Whether a doped semiconductor still conducts near absolute zero depends on whether its donors can hold their electrons. In 1949 Nevill Mott argued that a dense electron gas screens each donor's attraction until no bound state remains, and the crystal turns metallic. Here is that loss for a model hydrogen-like donor, with electron mass and permittivity close to those of β-Ga₂O₃ and Thomas–Fermi screening.

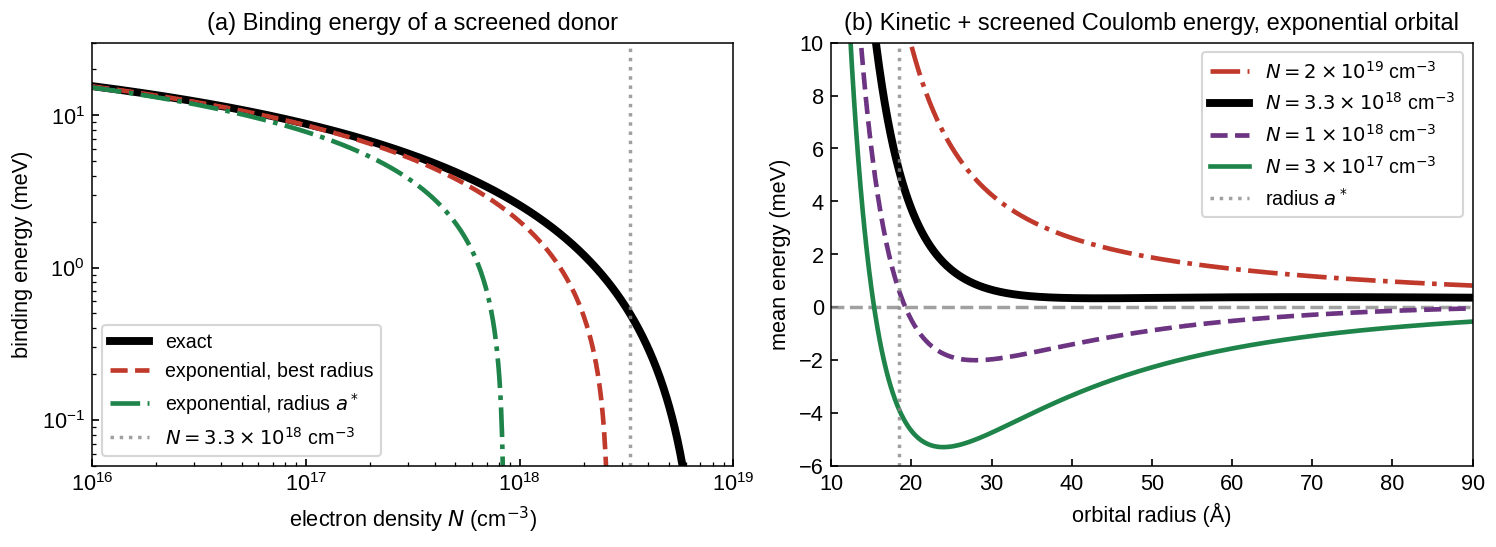

Panel (b) shows why binding can fail. Squeezing the orbital costs kinetic energy, hence the steep left-hand walls. An unscreened electron could always escape that cost by spreading out, because kinetic energy falls as $1/r^2$ and attraction only as $1/r$, where $r$ is the orbital radius. Screening cuts off the distant attraction, so spreading out no longer guarantees a negative energy. Follow the curves upward in density: the well becomes shallower, moves outward, then rises above zero.

That rise rules out binding only for exponential orbitals. At the same density, the dotted line in (a) still meets the exact curve. Exact binding reaches zero below the frame, near $7.4\times10^{18}$ cm⁻³, where the screening length has shrunk to 0.84 of the donor radius $a^*=18.4$ Å. For this single donor, the cube root of that density times $a^*$ is 0.36; the customary Mott value is 0.26.

Time and hardware: the run behind this needed 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
